**Threshold of a strongly coupled quarter-wave-shifted laser**

Conventions for all problems. A waveguide laser occupies −L/2 < z < L/2, and its end facets reflect nothing. At the Bragg frequency the field is the real part of [A(z) exp(iβz) + B(z) exp(−iβz)] exp(−iωt), so A travels towards +z and B towards −z. The slowly varying amplitudes obey the coupled-mode equations

A′ = γA + iqB
B′ = −γB − iqA

The net modal power gain is g = 2γ: without a grating, the power of A grows as exp(gz). It is uniform along the laser and already has the internal loss subtracted. The grating modulates the index alone, so q is real. Its first-order pattern is displaced by half a grating period at z = 0. This displacement is a quarter of the wavelength in the guide, and it reverses the sign of the coupling: q = κ for z < 0 and q = −κ for z > 0, with κ > 0. A and B are continuous at z = 0. Write l = L/2 and S = √(κ² + γ²).

**Problem 1. One half as a mirror**

No light enters from outside. Find the ratio A/B at z = 0 that the left half imposes.

Before reading on, predict whether A grows as a sine or as a hyperbolic sine from the left end.

*Solution.* Differentiate the first equation and insert the second:

A″ = γA′ + iκB′ = (γ² + κ²)A = S²A

The growth is hyperbolic. Let s = z + l be the distance from the left end, where A = 0 and B = B₀. Then

A = iB₀ (κ/S) sinh(Ss)
B = B₀ [cosh(Ss) − (γ/S) sinh(Ss)]

At s = l the ratio is A/B = iρ, with

ρ = κ sinh(Sl) / [S cosh(Sl) − γ sinh(Sl)]

Since S > γ and cosh(Sl) > sinh(Sl), the denominator is positive, and therefore ρ > 0.

**Problem 2. Joining the halves**

Find the condition for a self-sustained field at the Bragg frequency.

Predict first: what does the sign reversal of q do to the phase of the right-hand mirror?

*Solution.* Reflecting z → −z and exchanging A with B leaves the form of the coupled equations unchanged. The right half therefore gives the result of Problem 1 with κ replaced by −κ in the numerator:

B/A = −iρ at z = 0

The reversal turns the mirror phase by π. Continuity requires the product of the two ratios to equal 1:

(iρ)(−iρ) = ρ² = 1

Because ρ is positive, ρ = 1, or

(κ + γ) tanh(Sl) = S

Without the displacement the product would be (iρ)² = −ρ², which is negative and cannot equal 1. The displacement is what permits a mode at the Bragg frequency.

**Problem 3. Solving for the length**

The threshold condition contains γ both inside and outside the hyperbolic tangent. Find a substitution that gives κL explicitly.

Pause here. Which parametrisation removes the square root in S?

*Solution.* Set γ = κ sinh u. Then S = κ cosh u, and the condition becomes

tanh(κl cosh u) = cosh u / (1 + sinh u)

The right side must be below 1. This means exp(−u) < 1, so u > 0: the mode needs positive net gain. Now use 2 artanh y = ln[(1 + y)/(1 − y)] and 2l = L:

κL cosh u = ln[(1 + exp u)/(1 − exp(−u))] = u + ln coth(u/2)

The threshold is thus given by the pair

κL = F(u) = [u + ln coth(u/2)] / cosh u
g_th = 2κ sinh u

Does each κL have one threshold? Call the numerator N(u). Its derivative is N′ = 1 − 1/sinh u.

- For sinh u ≤ 1, N does not increase while cosh u grows, so F falls.
- For sinh u > 1, F′ cosh u = N′ − N tanh u. Here N′ < 1. The minimum of N is 2 ln(1 + √2), reached at sinh u = 1, where tanh u = 1/√2. Hence N tanh u is at least √2 ln(1 + √2) = 1.25, which exceeds 1, and F falls again.

F runs from infinity at u → 0 to zero at u → ∞. Each κL therefore has one value of u, and at fixed κ a longer laser has a lower threshold.

**Problem 4. Strong coupling**

Find g_th for κL much above 1, including the first correction.

Predict: does u become large or small?

*Solution.* F falls with u, so a large κL means a small u. There ln coth(u/2) = ln(2/u) + O(u²), and

κL = ln(2/u) + u + O(u² ln(1/u))

The leading term gives u ≈ 2 exp(−κL). Putting this into the next term gives

u ≈ 2 exp(−κL) [1 + 2 exp(−κL)]

Since sinh u = u + O(u³), the threshold is

g_th ≈ 4κ exp(−κL) [1 + 2 exp(−κL)]

For κL → ∞ the bracket tends to 1:

**g_th → 4κ exp(−κL)**

**Problem 5. The same result from a power balance**

Derive the threshold again by equating generated and escaping power, using the mode shape without gain.

Where should the stored light concentrate: at the ends or at the displacement? Decide before continuing.

*Solution.* The coupled equations give

d(|A|² − |B|²)/dz = g(|A|² + |B|²)

because the coupling terms cancel in the difference. Integrate over the laser, with A = 0 at the left end and B = 0 at the right end:

g ∫(|A|² + |B|²) dz = |A(L/2)|² + |B(−L/2)|²

This balance is exact within the model. Now approximate the mode shape by setting γ = 0 in each half. At distance s from the nearer end, the outward wave has magnitude cosh(κs) and the inward wave sinh(κs), with unit outward amplitude at each end. The light concentrates at the displacement, where s is largest.

The escaping power is 2 in these units. The integral over both halves is

2 ∫₀^l [cosh²(κs) + sinh²(κs)] ds = sinh(κL)/κ

Therefore

**g_th ≈ 2κ/sinh(κL)**

The approximation is the neglect of γ in the mode shape. As a result the two half-profiles do not join at z = 0, where they assign magnitudes cosh(κl) and sinh(κl) to the same wave. These differ by exp(−κl), and this mismatch relative to cosh(κl) vanishes for large κL. In that limit 2κ/sinh(κL) tends to 4κ exp(−κL), in agreement with Problem 4. The correction factor 1 + 2 exp(−κL) comes from the full condition and is absent from this estimate.

**Problem 6. A short membrane laser**

A model membrane laser has κ = 1000 cm⁻¹ and L = 50 µm. Its grating is displaced at the centre as above, and its ends do not reflect.

(a) Find the threshold gain from the full condition and from both approximate forms.
(b) The active region can supply a net modal power gain of 60 cm⁻¹. Find the shortest laser with this κ that reaches threshold.

First predict whether the full condition in (a) gives more or less gain than 4κ exp(−κL).

*Solution.* (a) The coupling strength is κL = 5. Solving F(u) = κL numerically gives u = 0.01366. The three results are:

| Form | g_th in cm⁻¹ |
|---|---|
| Full condition, 2κ sinh u | 27.31 |
| Power balance, 2κ/sinh(κL) | 26.95 |
| Limit, 4κ exp(−κL) | 26.95 |

The full condition asks for more gain than the limiting form, by 1.33 percent. The correction term 2 exp(−κL) from Problem 4 predicts 1.35 percent.

(b) Here the gain is known and the length is sought, so no equation has to be solved numerically. From g = 2κ sinh u,

u = arsinh[g/(2κ)] = 0.03000

and then

L_min = F(u)/κ = 42.3 µm

Any longer laser with the same κ has a lower threshold, because F falls with u. The 50 µm laser therefore reaches threshold with the available gain. Inverting the limiting form gives the estimate L ≈ (1/κ) ln(4κ/g) = 42.0 µm. It is shorter than L_min because the limiting form understates the gain required here.

The length L is varied in the plot at fixed κ = 1000 cm⁻¹, and the threshold gain is shown for the full condition and both approximate forms. In short lasers the full condition asks for much more gain than either approximation, while in long ones the three curves merge. The full curve crosses the available gain of 60 cm⁻¹ at L_min, where the approximations are already close to it.

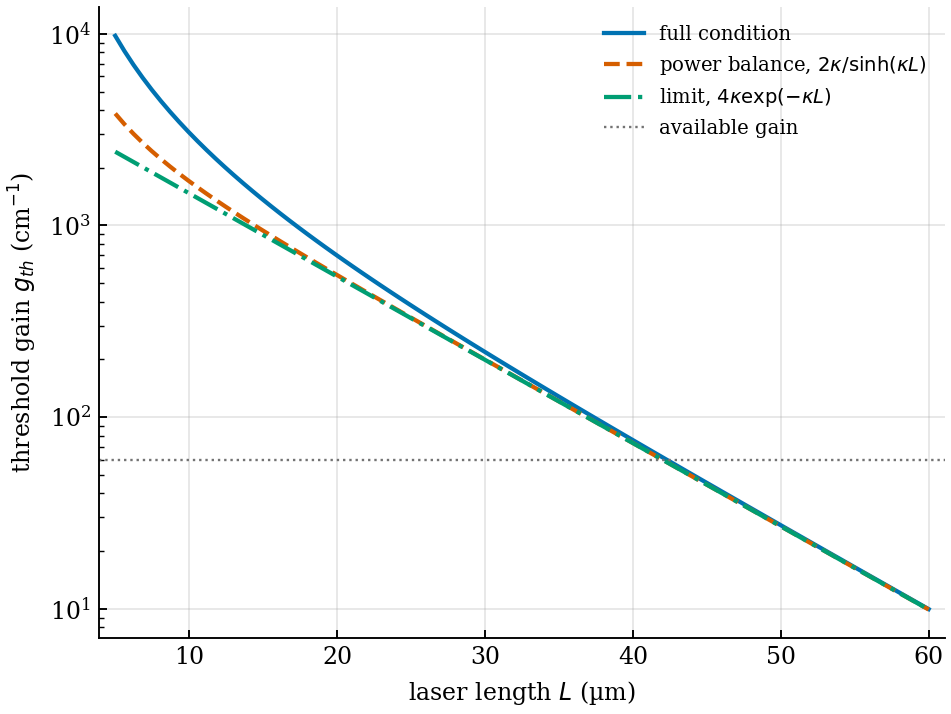

